# The non-evaporating film at a heated contact line

A wall that attracts a liquid more strongly than the liquid attracts itself binds the molecules of a thin film more tightly than those of the bulk liquid. The extra binding grows as the film thins. A film on a wall slightly hotter than the saturation temperature therefore evaporates down to a thickness $d_0$ and stops there:

$$
d_0=\left[\frac{A\,T_v}{6\pi\rho_l h_{fg}\,(T_w-T_v)}\right]^{1/3}. \tag{1}
$$

This page derives Eq. (1) from a model with two levels and one variable, the film thickness. It then evaluates the model for an octane-like liquid on silicon, follows the approach to $d_0$ in time, and compares the result with the general thermodynamic condition.

## 1. Premises and conventions

- **Geometry.** We treat the flat part of the film, ahead of the meniscus at a contact line. Its thickness $d$ is uniform, so it has no capillary pressure and no lateral flow. Gravity is left out.
- **Liquid.** The liquid is a pure, incompressible continuum with mass density $\rho_l$, molecular mass $m$ and number density $n_l=\rho_l/m$. The film has the density and the entropy per molecule of the bulk liquid.
- **Vapour.** The vapour is the same substance, held at a fixed pressure $p_v$. The temperature $T_v$ is the saturation temperature of the bulk liquid at that pressure, and $h_{fg}$ is the latent heat per unit mass at $T_v$.
- **Temperatures.** The wall is held at $T_w$, and the superheat is $\Delta T=T_w-T_v$. The vapour next to the film takes the temperature of the film surface and conducts no heat away. Thus $T_v$ labels the pressure of the vapour, and a film that is not evaporating is at $T_w$ together with the vapour touching it.
- **Sign of $A$.** The thickness-dependent free energy per unit area is $W(d)$, and the disjoining pressure is $\Pi=-dW/dd$. We write

$$
W(d)=\frac{A}{12\pi d^2},\qquad \Pi(d)=\frac{A}{6\pi d^3}, \tag{2}
$$

so that $A>0$ describes a wetting film, which lowers $W$ by thickening. A Hamaker constant defined through $W=-A_H/(12\pi d^2)$ is $A_H=-A$. We take $A$ to be independent of temperature.

## 2. The binding supplied by the wall

Let two molecules a distance $r$ apart attract with the energy $-C/r^6$, and let these pair energies add. The coefficient is $C_{ll}$ for two liquid molecules and $C_{sl}$ for a liquid molecule and an atom of the solid. The solid has number density $n_s$, and attraction by the vapour is left out.

A molecule at height $z$ above a half-space of number density $n$ has the energy

$$
-nC\int_z^\infty d\zeta\int_0^\infty\frac{2\pi s\,ds}{(s^2+\zeta^2)^3}
=-nC\int_z^\infty\frac{\pi\,d\zeta}{2\zeta^4}
=-\frac{\pi nC}{6z^3},
$$

where $\zeta$ is the vertical and $s$ the lateral distance to a point of the half-space.

Compare the film on the solid with the same film lying on a half-space of its own liquid. The second system is bulk liquid with a free surface. Replacing the liquid half-space by the solid lowers the energy of a molecule at height $z$ by

$$
u(z)=\frac{\pi\,(n_sC_{sl}-n_lC_{ll})}{6z^3}=\frac{A}{6\pi n_l z^3},
\qquad A=\pi^2 n_l\,(n_sC_{sl}-n_lC_{ll}). \tag{3}
$$

So $A$ is positive when the solid attracts a liquid molecule more strongly than the liquid it replaces.

Summing $-u$ over the film, from a molecular cutoff $z_c$ up to $d$, gives the energy $-n_l\int_{z_c}^d u\,dz$ per unit area. This is a constant plus $n_l\int_d^\infty u\,dz=A/(12\pi d^2)$, which is the $W(d)$ of Eq. (2). Adding or removing molecules changes the film at its top, $z=d$, so the extra binding that enters evaporation is

$$
u(d)=\frac{\Pi(d)}{n_l}. \tag{4}
$$

## 3. The two-level model

A molecule that is being exchanged occupies one of two levels: the top of the film or the vapour. Enthalpies are measured from that of a molecule in the bulk liquid.

| Level | Enthalpy per molecule | Statistical weight |
|---|---|---|
| Film | $-u(d)$ | $1$ |
| Vapour | $\varepsilon$ | $g$ |

The gap $\varepsilon=mh_{fg}$ is the latent heat per molecule. The weight $g$ counts the states open to a vapour molecule at pressure $p_v$ for each state open to a liquid molecule, so $k_B\ln g$ is the entropy gained on evaporation. The defining assumption of the model is that, at fixed $p_v$, neither $\varepsilon$ nor $g$ depends on temperature.

The chemical potential of each level is its enthalpy minus $T$ times its entropy:

$$
\mu_f=-u(d),\qquad \mu_v=\varepsilon-k_BT\ln g .
$$

**Fixing the weight.** A thick film has $u=0$ and, by the definition of $T_v$, coexists with the vapour at $T=T_v$. Setting $\mu_f=\mu_v$ there gives

$$
\ln g=\frac{\varepsilon}{k_BT_v}. \tag{5}
$$

At any other temperature and thickness the difference of the chemical potentials is then

$$
\mu_f-\mu_v=\varepsilon\,\frac{T-T_v}{T_v}-u(d). \tag{6}
$$

The first term is the free energy that a molecule releases by leaving superheated bulk liquid. The second is the price of leaving the attraction of the wall.

**The saturation temperature of a film.** The difference (6) vanishes at the temperature

$$
T_s(d)=T_v\left[1+\frac{u(d)}{\varepsilon}\right]
=T_v\left[1+\frac{\Pi(d)}{\rho_l h_{fg}}\right], \tag{7}
$$

where we used Eq. (4) and $n_l\varepsilon=\rho_lh_{fg}$. The wall widens the enthalpy gap from $\varepsilon$ to $\varepsilon+u$ and leaves the entropy gap unchanged. The coexistence temperature is the ratio of the two gaps, so it rises by the same factor.

**The stopping thickness.** The film is in equilibrium on the heated wall when $T_s(d_0)=T_w$, that is, when

$$
u(d_0)=\varepsilon\,\frac{\Delta T}{T_v},
\qquad\text{or}\qquad
\Pi(d_0)=\Pi_0\equiv\rho_lh_{fg}\,\frac{\Delta T}{T_v}. \tag{8}
$$

Inserting $\Pi=A/(6\pi d^3)$ and solving for $d_0$ gives Eq. (1). No expansion in $\Delta T$ was made, so in the two-level model Eq. (1) is the closed-form solution. With this $d_0$, Eq. (7) takes the form

$$
T_s(d)=T_v+\Delta T\left(\frac{d_0}{d}\right)^3. \tag{9}
$$

## 4. Stability and the role of the signs

Hold the film at $T_w$ and let it exchange molecules with the vapour. Building a film of thickness $d$ out of vapour takes $n_ld$ molecules per unit area. Each costs $\varepsilon\Delta T/T_v$ as bulk liquid, and the wall adds $W(d)$. Up to a constant, the free energy per unit area is

$$
\Omega(d)=\Pi_0\,d+\frac{A}{12\pi d^2},
\qquad
\Omega'=\Pi_0-\Pi(d),
\qquad
\Omega''=\frac{A}{2\pi d^4}. \tag{10}
$$

The signs of $A$ and $\Delta T$ give four cases.

| $A$ | $\Delta T$ | Shape of $\Omega$ | Consequence |
|---|---|---|---|
| positive | positive | convex, with one minimum | stable film of thickness $d_0$ |
| positive | zero or negative | falls as $d$ grows | the film thickens without limit |
| negative | zero or positive | rises as $d$ grows | the film evaporates away |
| negative | negative | concave, with one maximum | the stationary film is unstable |

Equation (1) returns a positive length in the first and the last case. It describes a stable film in the first, which is why both $A>0$ and $\Delta T>0$ belong to its statement.

## 5. Numbers for an octane-like liquid on silicon

The model liquid has the molecular mass of octane. Its other properties and its attraction to the wall are assumed round values, so the results below belong to the model and are not properties of octane on silicon. The last five entries of the table are needed for the rates in Section 6.

| Quantity | Value | Status |
|---|---|---|
| Molecular mass $m$ | 114 amu | given |
| Saturation temperature $T_v$ | 340 K | given |
| Superheat $\Delta T$ | 0.05 K | given |
| Liquid density $\rho_l$ | 700 kg/m³ | assumed |
| Latent heat $h_{fg}$ | 350 kJ/kg | assumed |
| Constant $A$ | 1 × 10⁻²⁰ J | assumed |
| Vapour pressure $p_v$ | 15 kPa | assumed |
| Condensation coefficient $\alpha$ | 1 | assumed |
| Liquid conductivity $k_l$ | 0.1 W/(m K) | assumed |
| Silicon thickness $L$ | 5 µm | assumed |
| Silicon conductivity $k_{\mathrm{Si}}$ | 130 W/(m K) | compiled value (Ioffe Institute; temperature not stated) |

The calculation follows the steps of Section 3.

1. The gap is $\varepsilon=mh_{fg}$ = 0.414 eV.
2. Equation (5) gives $\ln g$ = 14.1, so the vapour level has the weight $g$ = 1.35 × 10⁶.
3. The relative superheat is $\Delta T/T_v$ = 1.47 × 10⁻⁴. By Eq. (8) the wall must widen the gap by this fraction, which is $u(d_0)$ = 0.0608 meV.
4. The corresponding disjoining pressure is $\Pi_0$ = 36.0 kPa.
5. The thickness at which the wall supplies this pressure is $d_0$ = **2.45 nm**.

A cube holding one molecule of the liquid has the edge $a=n_l^{-1/3}$ = 0.647 nm, so the film is 3.8 such lengths thick. Changing the superheat with the other inputs fixed gives:

| $\Delta T$ (K) | $\Pi_0$ (kPa) | $d_0$ (nm) | $d_0/a$ |
|---|---|---|---|
| 0.002 | 1.44 | 7.17 | 11.1 |
| 0.01 | 7.21 | 4.19 | 6.5 |
| 0.05 | 36.0 | 2.45 | 3.8 |
| 0.25 | 180 | 1.43 | 2.2 |

Because of the cube root, eight times the superheat halves the film, and a tenfold error in $A$ changes $d_0$ by a factor of 2.15. Setting $d_0=a$ in Eq. (1) and using $\rho_la^3=m$ gives the superheat $AT_v/(6\pi\varepsilon)$ = 2.72 K. The continuum premise requires a film thicker than one molecule, so it restricts this example to superheats below that value.

## 6. How evaporation stops

### Exchange between the levels

Let the film surface be at the temperature $T_i$. Treat the vapour as an ideal gas, and let a fraction $\alpha$ of the molecules that strike the surface condense. The number condensing per unit area and time is

$$
\Gamma(T_i)=\frac{\alpha\,p_v}{\sqrt{2\pi mk_BT_i}}.
$$

We assume local detailed balance: the ratio of the evaporation rate to the condensation rate is the Boltzmann ratio of the two levels, $g\,e^{-(\varepsilon+u)/k_BT_i}$. With Eqs. (5) and (7), the net number of molecules leaving per unit area and time is

$$
J=\Gamma(T_i)\left\{\exp\left[\frac{\varepsilon}{k_BT_v}\,\frac{T_i-T_s(d)}{T_i}\right]-1\right\}. \tag{11}
$$

Each departing molecule takes up the heat $\varepsilon+u$. This heat is conducted through a silicon layer of thickness $L$, whose back face is held at $T_w$, and then through the film. We take the conduction to be one-dimensional and steady, with constant conductivities and no resistance at the solid–liquid boundary. The heat flux, counted positive toward the vapour, obeys

$$
q=(\varepsilon+u)\,J,\qquad
T_w-T_i=q\left(\frac{L}{k_{\mathrm{Si}}}+\frac{d}{k_l}\right). \tag{12}
$$

By Eq. (11), $T_i-T_s$ has the sign of $q$. By Eq. (12), $T_w-T_i$ has the sign of $q$ as well. Their sum $T_w-T_s(d)$ therefore has the sign of $q$, and Eq. (9) then shows that a film thicker than $d_0$ evaporates while a thinner one grows by condensation.

At $d=d_0$ the flux is zero, both temperature drops vanish, and the silicon and the film are at $T_w$ throughout. The stopping thickness is thus independent of $\alpha$, $L$ and the two conductivities. These quantities set the rate at which it is reached.

### Heat flux against thickness

Take $\Delta T\ll T_v$, $u\ll\varepsilon$ and a small exponent in Eq. (11). For $d\ge d_0$ the exponent is at most $\varepsilon\Delta T/(k_BT_v^2)$, which is 0.00208 in the example. To first order, $q=(T_i-T_s)/R_i$, with the interface resistance

$$
R_i=\frac{k_BT_v^2}{\varepsilon^2\,\Gamma(T_v)}.
$$

Adding the temperature drops in series gives

$$
q=\frac{\Delta T}{R_0}\,\frac{1-x^{-3}}{1+\beta x},
\qquad
x=\frac{d}{d_0},\quad
R_0=R_i+\frac{L}{k_{\mathrm{Si}}},\quad
\beta=\frac{d_0}{k_lR_0}. \tag{13}
$$

In the example $R_i$ = 1.81 × 10⁻⁶ m² K/W, the silicon contributes 3.85 × 10⁻⁸ m² K/W, and $\beta$ = 0.0133. The interface is the largest of the three resistances at $d_0$. Equations (9) and (13) give:

| $d/d_0$ | $d$ (nm) | $T_s-T_v$ (mK) | $q$ (W/cm²) |
|---|---|---|---|
| 1/2 | 1.23 | 400 | −18.8 |
| 1 | 2.45 | 50.0 | 0 |
| 2 | 4.90 | 6.25 | 2.30 |
| 4 | 9.80 | 0.781 | 2.53 |
| 20 | 49.0 | 0.00625 | 2.14 |

As a check on the linearisation, solving Eqs. (11) and (12) numerically at $d=2d_0$ gives 2.306 W/cm², against 2.304 W/cm² from Eq. (13).

The flux is reduced by the attraction of the wall at small thickness and by conduction through the liquid at large thickness. Setting $dq/dx=0$ gives $\beta x^4-4\beta x-3=0$. The left side is negative at $x=1$ and rises without limit beyond it, so there is a single maximum. It lies at $x$ = 3.94, a thickness of 9.67 nm, where $q$ = 2.53 W/cm².

Adding the temperature drops in series gave Eq. (13), which is plotted against $d/d_0$ for $\Delta T$ = 0.05 K and $\beta$ = 0.0133, together with its limits without the thermal resistance of the film, $q=(\Delta T/R_0)(1-x^{-3})$, and without the attraction of the wall, $q=(\Delta T/R_0)/(1+\beta x)$. A thick film follows the second limit, so its flux rises as it thins. Below the maximum the flux turns toward the first limit, falls steeply to zero at $d_0$ and is negative for a thinner film, which grows by condensation.

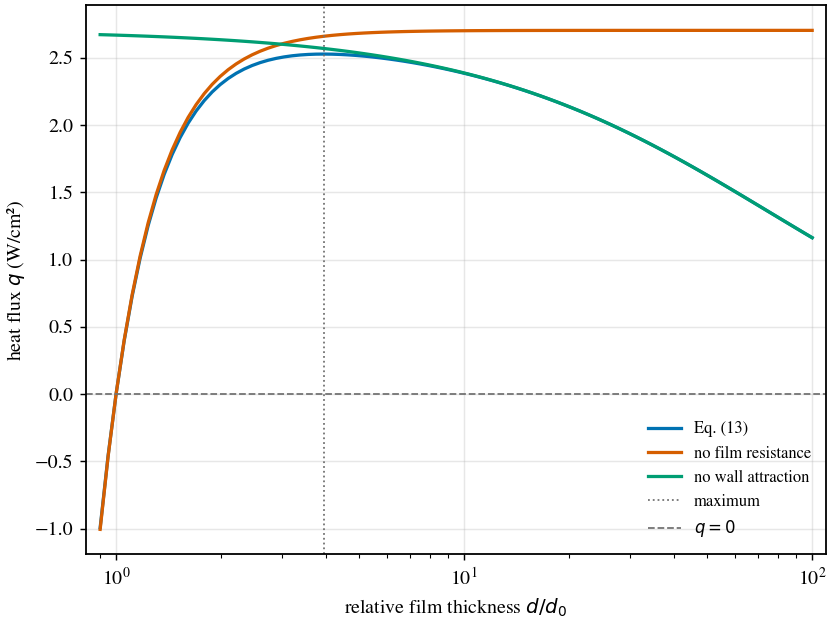

### Thickness against time

To the same order, the mass balance of the film is $\rho_lh_{fg}\,\dot d=-q$, where the dot is the time derivative. With Eq. (13),

$$
\tau_0\,\dot x=-\frac{1-x^{-3}}{1+\beta x},
\qquad
\tau_0=\frac{\rho_lh_{fg}\,d_0R_0}{\Delta T}. \tag{14}
$$

Separating the variables leaves the integrand

$$
\frac{x^3(1+\beta x)}{x^3-1}=1+\beta x+\frac{1+\beta x}{x^3-1}.
$$

Integration by partial fractions gives the time to go from $x_1$ to $x_2$, both on the same side of 1, as $t=\tau_0\,[F(x_1)-F(x_2)]$, where

$$
F(x)=x+\frac{\beta x^2}{2}
+\frac{1+\beta}{6}\ln\frac{(x-1)^2}{x^2+x+1}
-\frac{1-\beta}{\sqrt3}\arctan\frac{2x+1}{\sqrt3}. \tag{15}
$$

The logarithm diverges at $x=1$, so the film approaches $d_0$ without crossing it. Linearising Eq. (14) about $x=1$ shows that the remaining excess thickness decays as $e^{-t/\tau}$, with

$$
\tau=\frac{(1+\beta)\,\tau_0}{3}.
$$

In the example $\tau_0$ = 22.2 µs and $\tau$ = 7.50 µs. Thinning from $x_1$ = 5 to $x_2$ = 1.01 takes 124 µs.

## 7. Comparison with the general statement

### Any liquid and any vapour

Now drop the two levels and keep the premises of Section 1. Let $\mu_l(p_v,T)$ be the chemical potential of the bulk liquid, continued smoothly into the superheated range. The film has the Gibbs energy $n_ld\,\mu_l+W(d)$ per unit area. Differentiating with respect to the number of molecules per unit area, $n_ld$, gives

$$
\mu_f=\mu_l(p_v,T)-\frac{\Pi(d)}{n_l}.
$$

At fixed pressure, the temperature derivative of a chemical potential is minus the entropy per molecule. Hence $\partial(\mu_l-\mu_v)/\partial T=m\,\Delta s$, where $\Delta s(T)$ is the entropy per unit mass of the vapour minus that of the liquid, both at $p_v$. Since $\mu_l=\mu_v$ at $T_v$, the condition $\mu_f=\mu_v$ at $T_w$ becomes

$$
\Pi(d_0)=\rho_l\int_{T_v}^{T_w}\Delta s(T)\,dT,
\qquad
\Delta s(T_v)=\frac{h_{fg}}{T_v}, \tag{16}
$$

with $\rho_l$ taken at $T_w$. This derivation uses no equation of state for the vapour and no particular form of $\Pi(d)$.

To first order in $\Delta T$ the integral is $h_{fg}\Delta T/T_v$. Equation (16) then reduces to Eq. (8), and with the inverse-cube law (2) to Eq. (1). In the two-level model $\Delta s=(k_B/m)\ln g$ is constant, so the first-order term is the whole integral.

### The next order in the superheat

The entropy difference changes with temperature as $d\Delta s/dT=\Delta c_p/T$, where $\Delta c_p$ is the specific heat of the vapour minus that of the liquid at constant pressure. For constant $\Delta c_p$ we have $\Delta s=h_{fg}/T_v+\Delta c_p\ln(T/T_v)$, and Eq. (16) gives

$$
\Pi(d_0)=\Pi_0+\rho_l\,\Delta c_p\left[T_w\ln\frac{T_w}{T_v}-\Delta T\right]
=\Pi_0\left[1+\frac{\Delta c_p\,\Delta T}{2h_{fg}}+\dots\right]. \tag{17}
$$

Because $d_0\propto\Pi^{-1/3}$, the relative change in thickness is $-\Delta c_p\Delta T/(6h_{fg})$ to leading order. For an assumed $\Delta c_p$ = −500 J/(kg K), the unexpanded form of Eq. (17) makes the film thicker than Eq. (1) by the fraction 1.19 × 10⁻⁵. "Small superheat" in the general statement thus means $\Delta T\ll T_v$ and $|\Delta c_p|\,\Delta T\ll h_{fg}$.

### The temperature of the arriving molecules

The premise that the vapour next to the film is at the film temperature also enters Eq. (1). To measure its effect, hold the film surface at $T_w$ and let the molecules arrive with a Maxwell distribution at $T_v$, with $p_v$, $\alpha$ and the evaporation rate unchanged. The condensation rate is then $\Gamma(T_v)=\Gamma(T_w)\sqrt{T_w/T_v}$. The net flux vanishes when the Boltzmann ratio of the two levels equals $\sqrt{T_w/T_v}$, which by Eq. (6) requires

$$
u=\varepsilon\,\frac{\Delta T}{T_v}-\frac{k_BT_w}{2}\ln\frac{T_w}{T_v}
\simeq\left(\varepsilon-\frac{k_BT_v}{2}\right)\frac{\Delta T}{T_v}. \tag{18}
$$

At small superheat the stopping thickness is then Eq. (1) multiplied by $[1-k_BT_v/(2\varepsilon)]^{-1/3}$. This factor does not tend to 1 as $\Delta T\to0$, because it is controlled by the ratio of the thermal energy to the gap. In the example the thickness becomes 2.48 nm, an increase of 1.2 %.

### The three results side by side

| Description | Condition | $d_0$ (nm) |
|---|---|---|
| Two levels, vapour at the film temperature | Eq. (8) | 2.45102 |
| General thermodynamics, constant $\Delta c_p$ | Eq. (17) | 2.45105 |
| Two levels, molecules arriving at $T_v$ | Eq. (18) | 2.48067 |

Equation (1) holds for a flat, incompressible continuum film with $\Pi=A/(6\pi d^3)$, $A>0$ and $\Delta T>0$, in equilibrium at $T_w$ with its pure vapour at the saturation pressure belonging to $T_v$. It holds without expansion when the entropy of evaporation at that pressure is independent of temperature, as in the two-level model, and to leading order in the superheat otherwise.